## Appendix A. Dielectric decrement from hydrated-ion holes and the Hückel linear term

If each hydrated ion is a sphere of lower permittivity than the water around it, the permittivity of a dilute salt solution falls linearly with the salt concentration $c$. The electrostatic self-energy of the ions then rises, and the logarithm of the mean activity coefficient acquires a term $Cc$, the linear term of the Hückel equation. The coefficient $C$ is fixed by the dielectric decrement, the valences and the radii at which the ions meet the surrounding medium.

### A.1 Conventions and premises

SI units are used, permittivities are static and relative, $e$ is the elementary charge, and the temperature $T$ is fixed. Ions of species $j$ have valence $z_j$, molar concentration $c_j$ and number density $n_j=N_Ac_j$. A fully dissociated salt supplies $\nu_+$ cations and $\nu_-$ anions per formula unit, so that $c_j=\nu_jc$ and $\nu=\nu_++\nu_-$. Electroneutrality, $\nu_+z_+=-\nu_-z_-$, turns $\nu_+z_+^2$ into $\nu_-|z_+z_-|$ and $\nu_-z_-^2$ into $\nu_+|z_+z_-|$, whence

$$\sum_j\nu_jz_j^2=\nu\,|z_+z_-|. \tag{A1}$$

The Bjerrum length is defined with the permittivity $\varepsilon_w$ of pure water and is therefore independent of concentration:

$$l_B=\frac{e^2}{4\pi\varepsilon_0\varepsilon_wk_BT}. \tag{A2}$$

The solvent is a continuum, and the Helmholtz free energy is a function of $T$, the volume $V$ and the numbers of ions (the McMillan–Mayer description). We write it as the free energy of the same solution with the charges switched off, plus an electrostatic part. The self-energies of the ions at infinite dilution are assigned to the standard chemical potentials, and the rest of the electrostatic part is called $F_{\rm el}$. With $\Phi=F_{\rm el}/(Vk_BT)$, the activity coefficients on the molar scale are

$$\ln\gamma_j=\frac{\partial\Phi}{\partial n_j},\qquad \ln\gamma_\pm=\frac1\nu\sum_j\nu_j\ln\gamma_j=\frac{1}{\nu N_A}\frac{d\Phi}{dc}. \tag{A3}$$

The single-ion coefficients are defined by treating the $n_j$ as independent variables, and the last equality is the chain rule along $n_j=\nu_jN_Ac$. Throughout, $\gamma$ denotes this electrostatic factor; the packing free energy of the uncharged spheres belongs to the reference system.

The model rests on four premises.

1. **Holes.** Water is a linear, isotropic dielectric. An ion together with its hydration shell is a sphere of radius $a_j$, volume $v_j=4\pi a_j^3/3$ and permittivity $\varepsilon_i<\varepsilon_w$, with a spherically symmetric charge at its centre. Such a sphere is called a hole. The value of $\varepsilon_i$ is common to all species, and neither $a_j$ nor $\varepsilon_i$ changes when the charge is switched on.

2. **Dilution.** The holes are scattered isotropically, without overlap, and fill a volume fraction $f=\sum_jn_jv_j\ll1$. Each is polarised as if it stood alone in the mean field. The permittivity $\varepsilon$ of the solution enters the results to first order in the relative decrement $y=(\varepsilon_w-\varepsilon)/\varepsilon_w$.

3. **Born radius.** Beyond a distance $R_j\ge a_j$ from the centre of an ion, the solution acts as a uniform dielectric of permittivity $\varepsilon$. Within $R_j$ the permittivity is spherically symmetric and independent of the composition.

4. **Ionic atmosphere.** The centres of two ions approach no closer than a common distance $d\ge R_j$. Beyond $d$, the mean potential around an ion obeys the linearised Poisson–Boltzmann equation with permittivity $\varepsilon$.

### A.2 One hole in a uniform field

By linearity, the field of an ion's own charge and the response to an applied field superpose. With the ions held in place, the charges can therefore be left out of the calculation of the permittivity.

Consider one hole of radius $a$ in water, in a field that tends to a uniform value $E_0$ far away, and measure the polar angle $\theta$ from the direction of that field. The potential obeys Laplace's equation inside and outside the hole. The applied potential $-E_0r\cos\theta$ contains the first Legendre polynomial alone, and the conditions on a spherical boundary do not mix different polynomials. The solution that is regular at the centre thus has the form

$$\phi_{\rm in}=-E_{\rm in}\,r\cos\theta,\qquad \phi_{\rm out}=\left(-E_0r+\frac{M}{r^2}\right)\cos\theta. \tag{A4}$$

The surface carries no free charge, so the potential and the normal component of the displacement are continuous at $r=a$:

$$E_{\rm in}=E_0-\frac{M}{a^3},\qquad \varepsilon_iE_{\rm in}=\varepsilon_w\left(E_0+\frac{2M}{a^3}\right). \tag{A5}$$

Inserting the first condition into the second gives $(\varepsilon_i-\varepsilon_w)E_0=(\varepsilon_i+2\varepsilon_w)M/a^3$. Hence

$$M=\beta a^3E_0,\qquad E_{\rm in}=\frac{3\varepsilon_w}{\varepsilon_i+2\varepsilon_w}E_0,\qquad \beta=\frac{\varepsilon_i-\varepsilon_w}{\varepsilon_i+2\varepsilon_w}. \tag{A6}$$

For $0<\varepsilon_i<\varepsilon_w$ the factor $\beta$ lies between $-1/2$ and $0$. The induced dipole therefore points against the applied field, and the uniform field inside the hole is stronger than $E_0$.

### A.3 The dielectric decrement

The permittivity of the solution is defined through volume averages, $\langle\mathbf D\rangle=\varepsilon_0\varepsilon\langle\mathbf E\rangle$. The local displacement is $\varepsilon_0\varepsilon_w\mathbf E$ in the water. In the holes it is the same expression plus $\varepsilon_0(\varepsilon_i-\varepsilon_w)\mathbf E$. Averaging over the whole volume gives

$$\varepsilon\langle\mathbf E\rangle=\varepsilon_w\langle\mathbf E\rangle+f(\varepsilon_i-\varepsilon_w)\langle\mathbf E\rangle_{\rm holes}, \tag{A7}$$

where the last average runs over the interiors of the holes. By premise 2 this average is the field $E_{\rm in}$ of (A6), with the mean field in place of $E_0$. Since $E_{\rm in}$ does not depend on the radius, holes of different sizes enter through their total volume fraction, and

$$\varepsilon=\varepsilon_w(1+3\beta f) \tag{A8}$$

to first order in $f$. The initial slope is

$$\left.\frac{d\varepsilon}{df}\right|_{f=0}=\frac{3\varepsilon_w(\varepsilon_i-\varepsilon_w)}{\varepsilon_i+2\varepsilon_w}=-\frac32\,\varepsilon_w\left(1-\frac{3\varepsilon_i}{\varepsilon_i+2\varepsilon_w}\right). \tag{A9}$$

It tends to $-\tfrac32\varepsilon_w$ as $\varepsilon_i/\varepsilon_w\to0$. In that limit (A7) displays the origin of the two factors: each hole removes a volume of permittivity $\varepsilon_w$, and the field in that volume is $3/2$ times the mean field.

Substituting $f=N_A\sum_kc_kv_k$ into (A8) yields a law linear in the concentrations,

$$\varepsilon=\varepsilon_w-\sum_k\alpha_kc_k,\qquad \alpha_k=3|\beta|\,\varepsilon_wN_Av_k=4\pi|\beta|\,\varepsilon_wN_Aa_k^3. \tag{A10}$$

The ionic decrements $\alpha_k$ are positive and have the dimension of a molar volume. For a single salt,

$$\varepsilon=\varepsilon_w-\alpha c,\qquad \alpha=\sum_k\nu_k\alpha_k,\qquad y=\frac{\alpha c}{\varepsilon_w}=3|\beta|f. \tag{A11}$$

Because $3|\beta|<3/2$, the condition $f\ll1$ implies $y\ll1$.

### A.4 The Born self-energy

Take one ion without its atmosphere. Spherical symmetry and Gauss's law give the displacement $D=z_je/(4\pi r^2)$ outside its charge, whatever the permittivity. By premise 3 the field energy stored within $R_j$ does not depend on the composition, so it cancels when the value at infinite dilution is subtracted. The energy stored beyond $R_j$ is

$$W_j(\varepsilon)=\int_{R_j}^\infty\frac{D^2}{2\varepsilon_0\varepsilon}\,4\pi r^2\,dr=\frac{z_j^2e^2}{8\pi\varepsilon_0\varepsilon R_j}. \tag{A12}$$

This is reversible work of charging at fixed temperature, and hence a free energy. Subtracting its value in pure water and using (A2) gives the shift

$$w_j=\frac{W_j(\varepsilon)-W_j(\varepsilon_w)}{k_BT}=b_j\left(\frac{\varepsilon_w}{\varepsilon}-1\right)=b_j\,\frac{y}{1-y},\qquad b_j=\frac{z_j^2l_B}{2R_j}. \tag{A13}$$

To first order in $y$, and with (A11),

$$w_j=\frac{z_j^2\,l_B\,\alpha c}{2R_j\,\varepsilon_w}. \tag{A14}$$

The shift is positive for either sign of the charge and is proportional to the salt concentration.

### A.5 From self-energies to activity coefficients

The shift $w_j$ refers to one ion in a medium of prescribed permittivity. An activity coefficient is a derivative of the free energy of the whole solution, in which the permittivity itself depends on the densities. The Born part of $\Phi$ is the sum of the shifts of all ions in unit volume,

$$\Phi_{\rm B}=\sum_jn_jb_j\,\frac{y}{1-y},\qquad y=\frac{1}{\varepsilon_w}\sum_k\alpha_kc_k. \tag{A15}$$

To first order in $y$ it is a quadratic form in the concentrations:

$$\Phi_{\rm B}=\frac{N_A}{\varepsilon_w}\Big(\sum_jb_jc_j\Big)\Big(\sum_k\alpha_kc_k\Big). \tag{A16}$$

The derivative in (A3) acts on each of the two sums in turn, so that

$$\ln\gamma_j^{\rm B}=\frac{b_j}{\varepsilon_w}\sum_k\alpha_kc_k+\frac{\alpha_j}{\varepsilon_w}\sum_kb_kc_k. \tag{A17}$$

For a single salt, with $B=\sum_k\nu_kb_k$, this reads

$$\ln\gamma_j^{\rm B}=\frac{z_j^2\,l_B\,\alpha c}{2R_j\,\varepsilon_w}+\frac{\alpha_jBc}{\varepsilon_w}. \tag{A18}$$

The first term is the shift (A14) of the added ion, caused by the holes already present. The second is the rise in the self-energies of the ions already present, caused by the hole of the added ion. For a trace ion with $\alpha_j=0$ the first term is the whole Born contribution, and for a neutral hole with $z_j=0$ the second term is.

To form the mean coefficient, multiply (A18) by $\nu_j$ and sum over the species. The first term gives $B\alpha c/\varepsilon_w$ by the definition of $B$, and the second gives the same amount by the definition of $\alpha$. Dividing by $\nu$,

$$\ln\gamma_\pm^{\rm B}=Cc,\qquad C=\frac{2\alpha B}{\nu\varepsilon_w}=\frac{l_B\,\alpha}{\nu\,\varepsilon_w}\sum_j\frac{\nu_jz_j^2}{R_j}. \tag{A19}$$

The Born contribution to $\ln\gamma_\pm$ is thus twice the stoichiometric mean of the single-ion shifts (A14).

Both terms of (A17) are needed for thermodynamic consistency. Together they give the cross derivative $\partial\ln\gamma_j^{\rm B}/\partial c_k=(b_j\alpha_k+\alpha_jb_k)/\varepsilon_w$, which is symmetric in $j$ and $k$, as a second derivative of a free energy must be. The first term alone gives $b_j\alpha_k/\varepsilon_w$, which is not symmetric unless $b_j/\alpha_j$ is the same for all species.

The same free energy fixes the osmotic pressure. Differentiating with respect to $V$ at fixed numbers of ions gives the contribution $\Pi_{\rm B}/k_BT=\sum_jn_j\,\partial\Phi_{\rm B}/\partial n_j-\Phi_{\rm B}$, which equals $\Phi_{\rm B}$ for a quadratic form. Division by the ideal value $\nu N_Ac$ shows that the osmotic coefficient gains $Cc/2$.

### A.6 The same term from pair interactions

Equation (A16) also follows from the interaction of one charge with one hole, which gives the Born radius a geometrical meaning. In this section premise 3 is replaced by two others. Each hole responds to the bare field of another ion, taken as uniform across the hole and equal to its value at the centre. The resulting energy is averaged over a uniform distribution of ion centres at separations beyond $d$.

For linear dielectrics and fixed free charges, changing the permittivity of a region from $\varepsilon_w$ to $\varepsilon_i$ changes the field energy by $\tfrac12\varepsilon_0(\varepsilon_w-\varepsilon_i)\int\mathbf E\cdot\mathbf E_0\,dV$. The integral runs over that region, and $\mathbf E_0$ and $\mathbf E$ are the fields before and after the change. For a hole of species $k$, (A6) and (A10) turn this into

$$\delta W=\frac12\,\varepsilon_0(\varepsilon_w-\varepsilon_i)\,v_kE_{\rm in}E_0=\frac{\varepsilon_0\alpha_k}{2N_A}\,E_0^2. \tag{A20}$$

At a distance $r$ from an ion of species $j$, the field is $E_0=z_je/(4\pi\varepsilon_0\varepsilon_wr^2)$. Each member of a pair carries both a charge and a hole, so the pair energy has two parts:

$$\frac{u_{jk}(r)}{k_BT}=\frac{l_B\,(z_j^2\alpha_k+z_k^2\alpha_j)}{8\pi N_A\varepsilon_w\,r^4}. \tag{A21}$$

This interaction is repulsive for like and unlike charges. Its average, with a factor $1/2$ to count each pair once, is

$$\frac12\sum_{j,k}n_jn_k\int_d^\infty\frac{u_{jk}}{k_BT}\,4\pi r^2\,dr=\frac{N_A}{\varepsilon_w}\Big(\sum_j\frac{z_j^2l_B}{2d}\,c_j\Big)\Big(\sum_k\alpha_kc_k\Big). \tag{A22}$$

Here $\int_d^\infty r^{-2}\,dr=1/d$, and the two parts of (A21) contribute equally after an exchange of the summation indices. The result is (A16) with $R_j=d$. Under the premises of this section, the Born radius is therefore the least distance between a charge and the centre of another hole, and the two terms of (A17) correspond to the two parts of the pair energy.

### A.7 The ionic atmosphere and the Hückel equation

Under premises 1–4, the potential at an ion is the sum of its own potential and that of its atmosphere. The work of charging splits accordingly, $\Phi=\Phi_{\rm B}+\Phi_{\rm atm}$. For $r>d$ the potential obeys $\nabla^2\phi=\tilde\kappa^2\phi$, with

$$\tilde\kappa^2=\frac{\kappa^2}{1-y},\qquad \kappa^2=4\pi l_B\sum_jn_jz_j^2=4\pi l_B\,\nu|z_+z_-|N_Ac. \tag{A23}$$

Thus $\kappa$ is the inverse Debye length computed with $\varepsilon_w$, and $\tilde\kappa$ is that computed with $\varepsilon$.

The decaying solution is proportional to $e^{-\tilde\kappa r}/r$. Gauss's law at $r=d$, where the enclosed charge is $z_je$, fixes its amplitude and gives $\phi(d)=z_je/[4\pi\varepsilon_0\varepsilon d(1+\tilde\kappa d)]$. Subtracting the ion's own potential $z_je/(4\pi\varepsilon_0\varepsilon d)$ leaves the potential of the atmosphere, which by spherical symmetry is uniform for $r\le d$:

$$\phi_j^{\rm atm}=-\frac{z_je}{4\pi\varepsilon_0\varepsilon}\,\frac{\tilde\kappa}{1+\tilde\kappa d}. \tag{A24}$$

Now scale all charges by a common factor $\lambda$ that grows from 0 to 1. The holes, and hence $\varepsilon$, stay fixed by premise 1, while $\tilde\kappa$ becomes $\lambda\tilde\kappa$. The work per unit volume in one step is $\sum_jn_jz_je\,\phi_j^{\rm atm}(\lambda)\,d\lambda$. With (A23) it integrates to

$$\Phi_{\rm atm}=-\frac{\tilde\kappa^3}{4\pi}\int_0^1\frac{\lambda^2\,d\lambda}{1+\lambda\tilde\kappa d}=G(\tilde\kappa),\qquad G(k)=-\frac{\ln(1+kd)-kd+\tfrac12k^2d^2}{4\pi d^3}. \tag{A25}$$

Differentiation gives

$$G'(k)=-\frac{k^2}{4\pi(1+kd)}. \tag{A26}$$

To first order in $y$, (A23) gives $\tilde\kappa=\kappa+\kappa y/2$. With the abbreviation $x=\kappa d$,

$$\Phi_{\rm atm}=G(\kappa)-\frac{y\,\kappa^3}{8\pi(1+x)}. \tag{A27}$$

We apply (A3) to the two terms separately. For the first, $d\kappa/dc=\kappa/(2c)$, and (A23) and (A26) lead to the Debye–Hückel expression

$$\ln\gamma_\pm^{\rm DH}=\frac{G'(\kappa)\,\kappa}{2\nu N_Ac}=-\frac{|z_+z_-|\,l_B\kappa}{2(1+x)}. \tag{A28}$$

In the second term, $y$ is proportional to $c$, while $\kappa$ and $x$ are proportional to $c^{1/2}$. Its logarithmic derivative with respect to $c$ is therefore $1+\tfrac32-x/[2(1+x)]=(5+4x)/[2(1+x)]$. The term itself, divided by $\nu N_Ac$, equals $-|z_+z_-|l_B\kappa y/[2(1+x)]$. The product of these two expressions is its contribution to $\ln\gamma_\pm$:

$$\Delta=-|z_+z_-|\,l_B\kappa\,y\,\frac{5+4x}{4(1+x)^2}. \tag{A29}$$

Adding the Born part (A19) gives the mean activity coefficient under premises 1–4, to first order in $y$:

$$\ln\gamma_\pm=\ln\gamma_\pm^{\rm DH}+Cc+\Delta. \tag{A30}$$

Since $\kappa y$ is proportional to $c^{3/2}$, the correction $\Delta$ contributes nothing at order $c$. The whole effect of the decrement at that order is the Born term, and (A30) takes the form of the Hückel equation,

$$\boxed{\;\ln\gamma_\pm=-\frac{|z_+z_-|\,l_B\kappa}{2(1+\kappa d)}+Cc+O(c^{3/2}),\qquad C=\frac{l_B\,\alpha}{\nu\,\varepsilon_w}\sum_j\frac{\nu_jz_j^2}{R_j}\;} \tag{A31}$$

Here $C$ is the coefficient that stands beside the unexpanded Debye–Hückel term.

The condition for dropping $\Delta$ follows from the same formulas. Because $R_j\le d$, (A1) and (A19) give $Cc\ge|z_+z_-|l_By/d$. Hence $|\Delta|/(Cc)\le x(5+4x)/[4(1+x)^2]\le5x/4$, and $\kappa d\ll1$ suffices for $|\Delta|\ll Cc$. When all $R_j$ equal $d$, the two contributions of the decrement combine into

$$Cc+\Delta=Cc\,S(x),\qquad C=\frac{|z_+z_-|\,l_B\,\alpha}{\varepsilon_w\,d},\qquad S(x)=\frac{4+3x}{4(1+x)^2}. \tag{A32}$$

The factor $S$ is positive, equals 1 at $x=0$, and has the negative derivative $-(5+3x)/[4(1+x)^3]$. Screening therefore weakens the effect of the decrement without changing its sign.

### A.8 Numerical illustration: a model of aqueous MgCl₂

Take a fully dissociated salt with $z_+=2$, $z_-=-1$, $\nu_+=1$ and $\nu_-=2$, so that $\nu=3$ and $|z_+z_-|=2$, at $T$ = 298 K. The assumed parameters are $\varepsilon_w$ = 78, $\varepsilon_i$ = 2 and $\alpha$ = 30 L/mol. We also assume that the three ions of a formula unit have holes of the same radius $a$, that the holes touch at closest approach, $d=2a$, and that $R_j=d$ as in Section A.6. All the numbers below belong to this model.

Equation (A2) gives $l_B$ = 0.719 nm, and (A6) gives $\beta$ = −0.481. The slope (A9) is −1.44 times $\varepsilon_w$, against the limiting factor $-3/2$. By (A11), the assumed decrement corresponds to a hole volume $f/c$ = 0.267 L per mole of salt. Solving (A10) with $\alpha_k=\alpha/3$ for the radius gives $a$ = 0.328 nm, so that $d$ = 0.656 nm.

The Born coefficients (A13) are $b_+$ = 2.19 and $b_-$ = 0.548, and their stoichiometric sum is $B$ = 3.29. The two terms of (A18), divided by $c$, are as follows.

| Species | Own shift (L/mol) | Effect of own hole (L/mol) | Sum (L/mol) |
|---|---|---|---|
| Mg²⁺ | 0.844 | 0.422 | 1.265 |
| Cl⁻ | 0.211 | 0.422 | 0.633 |
| Stoichiometric mean | 0.422 | 0.422 | 0.844 |

The two means are equal, as (A19) requires, and their sum is the Hückel coefficient, $C$ = 0.844 L/mol. The terms of (A30) at three concentrations are:

| $c$ (mol/L) | $y$ | $\kappa d$ | $\ln\gamma_\pm^{\rm DH}$ | $Cc$ | $\Delta$ | $S$ | $\ln\gamma_\pm$ |
|---|---|---|---|---|---|---|---|
| 0.001 | 3.8 × 10⁻⁴ | 0.118 | -0.1161 | 0.0008 | -0.0001 | 0.870 | -0.1154 |
| 0.01 | 0.0038 | 0.375 | -0.2988 | 0.0084 | -0.0027 | 0.678 | -0.2931 |
| 0.1 | 0.038 | 1.18 | -0.5946 | 0.0844 | -0.0510 | 0.396 | -0.5612 |

At the lowest concentration the decrement contributes the fraction 0.87 of the linear term $Cc$. At the highest, $\kappa d$ exceeds 1 and $\Delta$ cancels more than half of $Cc$, so the full expression (A30) is the one to use. There the holes fill a fraction $f$ = 0.0267 of the volume and the permittivity is $\varepsilon$ = 75. Differentiating the sum of (A15) and (A25) with $\varepsilon=\varepsilon_w-\alpha c$, without expanding in $y$, gives $\ln\gamma_\pm$ = -0.5594, within one per cent of the first-order value. According to (A30), the holes raise the mean activity coefficient of the model at 0.1 mol/L from the Debye–Hückel value 0.552 to 0.571.

The contribution of the decrement bends below the straight line $Cc$ well before $\kappa d$ reaches 1 at 0.071 mol/L. The figure shows this contribution, $\ln\gamma_\pm-\ln\gamma_\pm^{\rm DH}$, against $c$ for the model salt, with $\alpha$ = 30 L/mol and $R_j=d$ = 0.656 nm held fixed. The first-order curve $Cc+\Delta$ stays close to the unexpanded result throughout, so the Hückel term fails in this range through the neglect of screening, and the expansion in $y$ costs little.

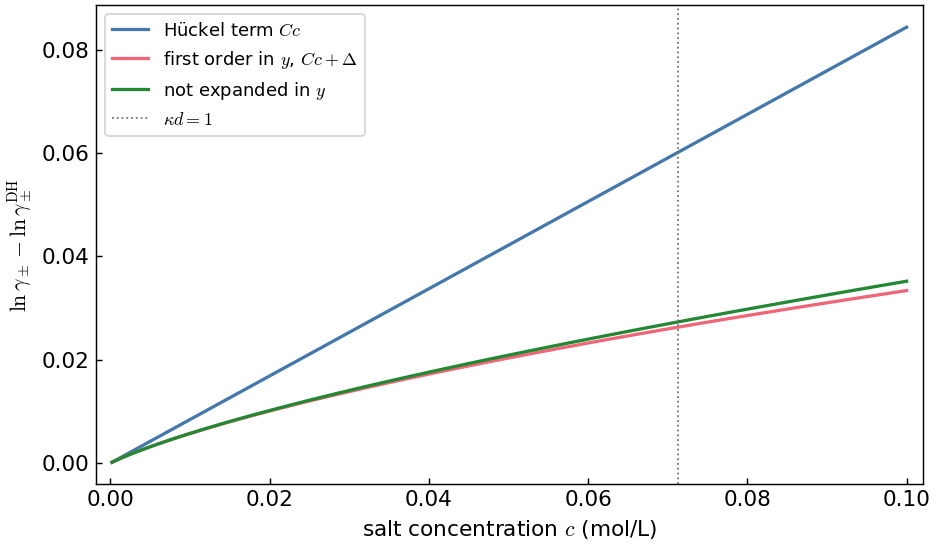

